# Why is the third-order intercept of a shunt MEMS capacitor $4kg^2/(\omega Z_0^2C^2)$?

**Question.** I have a soft metal bridge hanging over the signal conductor of a transmission line. Its stiffness is 5 N/m and its gap is 3 µm. Electrically it is a small shunt capacitor $C$. When I send in two equal tones at $\omega_1$ and $\omega_2$, the bridge moves at the difference frequency and produces intermodulation. I would like to understand the claim that the input intercept per tone is

$$P_{\rm IP3}=\frac{4kg^2}{\omega Z_0^2C^2}$$

for tones spaced well below the mechanical resonance. What happens when the spacing goes above the resonance? I can think of the bridge as a circuit element or as something that delays a wave. Do both pictures give the same factor of 4, and what does each picture take for granted?

---

**Answer.** Both pictures give the same factor. For any tone spacing $\Delta=\omega_2-\omega_1>0$ that is small compared with the carrier frequency, the result is

$$\boxed{P_{\rm IP3}(\Delta)=\frac{4kg^2}{\omega Z_0^2C^2}\,\frac{1}{|H(\Delta)|}},\qquad
H(\Delta)=\frac{1}{1-\Delta^2/\Omega_0^2+i\Delta/(Q\Omega_0)} .$$

Here $\Omega_0$ is the mechanical resonance (angular frequency), $Q$ its quality factor, and $H$ the mechanical response normalized to $H(0)=1$. Your formula is the limit $\Delta\ll\Omega_0$, with $\Delta\ll Q\Omega_0$ as well.

## Conventions

- The line has real impedance $Z_0$ and is matched at both ends. The incident voltage is $V_1(\cos\omega_1t+\cos\omega_2t)$, with $V_1$ a peak amplitude, so each tone carries $P=V_1^2/(2Z_0)$.
- $x$ is the displacement of the bridge toward the conductor. $C$ and $g$ are the capacitance and gap at $x=0$. There is no DC bias.
- The bridge is one linear oscillator, $m\ddot x+b\dot x+kx=F$, with $\Omega_0^2=k/m$ and $Q=m\Omega_0/b$. A force component $\mathrm{Re}(F_\Delta e^{i\Delta t})$ gives $x=\mathrm{Re}(F_\Delta H(\Delta)e^{i\Delta t})/k$.
- "Lightly loading" means $\omega CZ_0\ll1$. I keep the lowest order in this quantity.
- Both $\Delta$ and $\Omega_0$ are much smaller than the carrier frequencies. I therefore write $\omega$ for either carrier wherever it is a prefactor.
- The third-order products lie at $2\omega_1-\omega_2$ and $2\omega_2-\omega_1$. The intercept is the input power per tone at which the low-power laws for an output tone and for one such product, when extrapolated, meet.

The force also has components near $2\omega$. Relative to the motion at $\Delta$, their mechanical response is smaller by

$$\left|\frac{H(2\omega)}{H(\Delta)}\right|\simeq\frac{|\Omega_0^2-\Delta^2+i\Delta\Omega_0/Q|}{4\omega^2},$$

which goes to zero when $\Omega_0/\omega$ and $\Delta/\omega$ do, at fixed $Q$. Those components are dropped below.

## Derivation 1: charge, force and current

This route treats the bridge as a parallel-plate capacitor in a circuit.

**Force.** A plate of area $A$ with charge $q$ sits in the field $q/(2\varepsilon A)$ of the other plate. The attraction is therefore

$$F=\frac{q^2}{2\varepsilon A}.$$

At lowest order $q=Cv$, and $\varepsilon A=Cg$, so $F=Cv^2/(2g)$. Light loading lets us use the incident voltage for $v$. Its square is

$$v^2=V_1^2\left(\cos^2\omega_1t+\cos^2\omega_2t+2\cos\omega_1t\cos\omega_2t\right).$$

The two squares contribute $\tfrac12$ each to the mean, and the cross term contributes $\cos\Delta t$. The slow part of the force is

$$F_{\rm slow}=\frac{CV_1^2}{2g}\,(1+\cos\Delta t).$$

**Displacement.** With $\theta=\arg H(\Delta)$, the oscillator responds as

$$x=\frac{CV_1^2}{2kg}\left[1+|H|\cos(\Delta t+\theta)\right].$$

**Capacitance.** From $C(x)=Cg/(g-x)$, the first-order change is $\delta C=Cx/g$:

$$\delta C=\frac{C^2V_1^2}{2kg^2}\left[1+|H|\cos(\Delta t+\theta)\right].$$

**Intermodulation current.** The extra charge is $\delta C\,v$. The constant part of $\delta C$ multiplies the two tones and leaves their frequencies unchanged. The oscillating part gives four mixing terms:

- with $\omega_1$: frequencies $\omega_1-\Delta=2\omega_1-\omega_2$ and $\omega_1+\Delta=\omega_2$;
- with $\omega_2$: frequencies $\omega_2-\Delta=\omega_1$ and $\omega_2+\Delta=2\omega_2-\omega_1$.

Each third-order frequency thus receives one term. For the lower one,

$$\cos(\Delta t+\theta)\cos\omega_1t\;\to\;\tfrac12\cos\left[(\omega_1-\Delta)t-\theta\right].$$

The charge amplitude at that frequency is $C^2V_1^3|H|/(4kg^2)$. The current is the time derivative of the charge, which supplies a factor $\omega$:

$$I_3=\frac{\omega C^2V_1^3}{4kg^2}|H|.$$

**Output voltage.** This current is drawn from a node that sees the source side and the load side in parallel, an impedance $Z_0/2$. Hence

$$V_3=\frac{Z_0}{2}I_3=\frac{\omega Z_0C^2V_1^3}{8kg^2}|H|.$$

The output tone has amplitude $V_1$ at this order. Using $V_1^2=2Z_0P$,

$$\frac{V_3}{V_1}=\frac{\omega Z_0C^2V_1^2}{8kg^2}|H|=\frac{\omega Z_0^2C^2P}{4kg^2}|H|.$$

Setting the ratio to 1 gives the boxed formula.

## Derivation 2: power balance and phase modulation

This route follows waves past the bridge. It uses a general smooth $C(x)$ and obtains the force from energy conservation on the line, with no reference to charges on plates. I write $C'$ for $dC/dx$.

**Transmission.** Let $a(t)$ be the incident, $b_r(t)$ the reflected and $v(t)$ the transmitted voltage at the bridge. Continuity of voltage gives $v=a+b_r$. Current balance gives

$$\frac{a-b_r}{Z_0}=\frac{v}{Z_0}+\frac{d(Cv)}{dt}.$$

Eliminating $b_r=v-a$,

$$v=a-\frac{Z_0}{2}\frac{d(Cv)}{dt}\simeq a-\frac{Z_0}{2}\frac{d(Ca)}{dt},$$

where the last form is first order in the loading.

**Force from power balance.** The power left at the bridge is $(a^2-b_r^2-v^2)/Z_0$. The reflected wave is first order in the loading, so $b_r^2$ is second order and drops out. At first order $a^2-v^2=(a-v)(a+v)=Z_0\,a\,d(Ca)/dt$. The power left at the bridge is therefore

$$a\frac{d(Ca)}{dt}=\frac{d}{dt}\left(\frac{Ca^2}{2}\right)+\frac12C'\dot x\,a^2.$$

Now take $x$ and $a$ around a closed loop. The total derivative integrates to zero. A lossless capacitor returns to its initial stored energy, so what remains is the work done on the bridge:

$$\oint F\,dx=\oint\tfrac12C'a^2\,dx .$$

This holds for every loop in the $(x,a)$ plane. The difference $F-\tfrac12C'a^2$ can then depend on $x$ alone. The electrical force vanishes at $a=0$, so the difference is zero and $F=\tfrac12C'a^2$.

**Envelope.** Take $\omega=(\omega_1+\omega_2)/2$ and write $a=\mathrm{Re}[A(t)e^{i\omega t}]$. For the two tones

$$A=V_1\left(e^{i\Delta t/2}+e^{-i\Delta t/2}\right)=2V_1\cos\frac{\Delta t}{2}.$$

The average of $a^2$ over a carrier period is $|A|^2/2=V_1^2(1+\cos\Delta t)=2Z_0P(1+\cos\Delta t)$. The slow force is

$$F=C'Z_0P\,(1+\cos\Delta t).$$

**Phase delay.** In the transmission formula the derivative acts mainly on the carrier, since $\Delta\ll\omega$. The transmitted envelope is

$$B=A\left(1-\frac{i\omega Z_0C(x)}{2}\right)\simeq A\,e^{-i\varphi},\qquad \varphi=\frac{\omega Z_0C(x)}{2}.$$

To first order in the loading, the bridge is a phase shifter whose delay depends on $x$.

**Mechanical memory.** Let $h(\tau)$ be the displacement at a time $\tau$ after a unit impulse. For $Q>\tfrac12$,

$$h(\tau)=\frac{e^{-\Omega_0\tau/2Q}\sin\Omega_d\tau}{m\Omega_d},\qquad \Omega_d=\Omega_0\sqrt{1-\frac{1}{4Q^2}} .$$

Its integral against a harmonic force is

$$\int_0^\infty h(\tau)e^{-i\Delta\tau}d\tau=\frac{1}{m\left(\Omega_0^2-\Delta^2+i\Delta\Omega_0/Q\right)}=\frac{H(\Delta)}{k}.$$

Hence $x=(C'Z_0P/k)\,[1+\mathrm{Re}(He^{i\Delta t})]$. With $\delta C=C'x$, the oscillating part of the phase is

$$\tilde\varphi=\mu\,\mathrm{Re}(He^{i\Delta t}),\qquad \mu=\frac{\omega Z_0^2C'^2P}{2k}.$$

**Sidebands.** At low power $\mu|H|\ll1$, and apart from a constant phase

$$B\simeq A\left[1-\frac{i\mu}{2}\left(He^{i\Delta t}+H^*e^{-i\Delta t}\right)\right].$$

The upper tone $V_1e^{i\Delta t/2}$ acquires a sideband at $e^{3i\Delta t/2}$, which is the frequency $2\omega_2-\omega_1$. Its amplitude is $V_1\mu|H|/2$. No other product lands there at this order. The intercept condition $\mu|H|/2=1$ gives

$$P_{\rm IP3}(\Delta)=\frac{4k}{\omega Z_0^2C'^2\,|H(\Delta)|}.$$

For parallel plates $C'=C/g$ at $x=0$, and the boxed formula follows.

## What the tone spacing does

Both routes give an intermodulation amplitude proportional to $|H|$ and to $P$ relative to the carrier. The intercept *power* therefore scales as one inverse power of $|H|$:

$$\frac{P_{\rm IP3}(\Delta)}{P_{\rm IP3}(0)}=\sqrt{\left(1-\frac{\Delta^2}{\Omega_0^2}\right)^2+\frac{\Delta^2}{Q^2\Omega_0^2}} .$$

At $\Delta=\Omega_0$ this ratio is $1/Q$. For $Q>1/\sqrt2$ it returns to 1 at $\Delta=\Omega_0\sqrt{2-1/Q^2}$ and grows beyond that point. Far above resonance it approaches $\Delta^2/\Omega_0^2$, so the intercept gains 20 dB per decade of spacing.

The dip near the resonance deepens from $Q=$ 2 to $Q=$ 4 and is absent at $Q=$ 0.5, where the intercept only rises with spacing. The curves show $P_{\rm IP3}(\Delta)/P_{\rm IP3}(0)$ against $\Delta/\Omega_0$, with $Q$ held fixed along each one. Far above resonance they merge, so the damping no longer matters there.

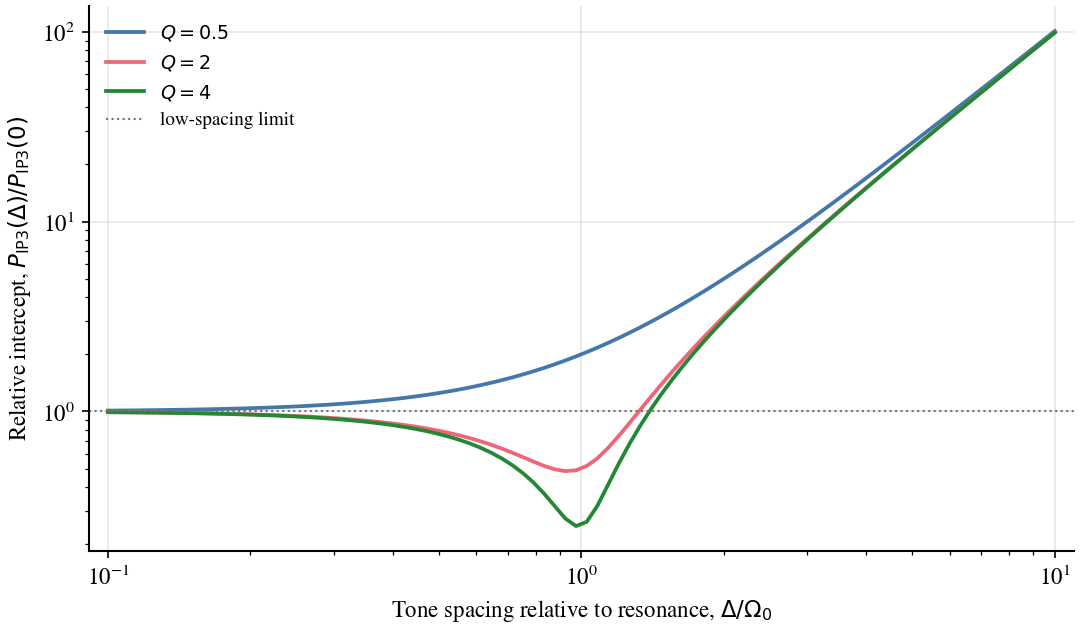

## Numbers for your bridge

You gave $k$ and $g$. For the rest I use a model with these assumed values: $Z_0=$ 50 Ω, $C=$ 40 fF, carrier frequency 10 GHz, mechanical resonance 30 kHz and $Q=$ 2. The loading parameter $\omega CZ_0/2$ is then 0.0628.

The low-spacing limit is $P_{\rm IP3}(0)=$ 716 W, or 58.6 dBm. Three assumed spacings give:

| Tone spacing (kHz) | $1/\lvert H\rvert$ | Intercept per tone (W) | Intercept (dBm) |
|---|---|---|---|
| 3 | 0.991 | 710 | 58.5 |
| 30 | 0.500 | 358 | 55.5 |
| 300 | 99.1 | 7.10 × 10⁴ | 78.5 |

For an assumed input of 10 mW per tone, the mean displacement $CZ_0P/(kg)$ is 1.33 nm. At the smallest spacing in the table, each intermodulation product is at −97.0 dB relative to an output tone. This level is $20\log_{10}(P/P_{\rm IP3})$, because the voltage ratio is $P/P_{\rm IP3}$.

The intercept itself is an extrapolation. Inserting $P_{\rm IP3}(0)$ into the linear displacement law gives

$$\frac{x_{\rm mean}}{g}=\frac{CZ_0P_{\rm IP3}(0)}{kg^2}=\frac{4}{\omega CZ_0},$$

which is 31.8 in this model. A displacement larger than the gap contradicts the small-motion premise, so the bridge cannot be operated at that power under this law. The formula describes the slope lines measured from low power.

## What each route assumes

**Both routes** need:

- a matched line with real $Z_0$, and $\omega CZ_0\ll1$;
- carriers far above both $\Delta$ and $\Omega_0$;
- displacement small compared with the gap;
- a linear spring and damper with one mechanical coordinate;
- no DC bias.

**Derivation 1** also assumes parallel plates with a uniform field. That assumption enters twice: in the force $q^2/(2\varepsilon A)$ and in $\delta C=Cx/g$. It treats the intermodulation as a current source feeding $Z_0/2$.

**Derivation 2** also assumes that the capacitor is lossless and that its stored energy is fixed by $x$ and $a$. The impulse response as written is for $Q>\tfrac12$. It needs no particular field pattern: any smooth $C(x)$ with $C'\neq0$ at rest is allowed, and the parallel-plate law enters in the last step through $C'=C/g$.

The two routes share the oscillator equation and the node's linear circuit laws. They obtain the electrical force and the output sideband separately, and they agree on the factor 4.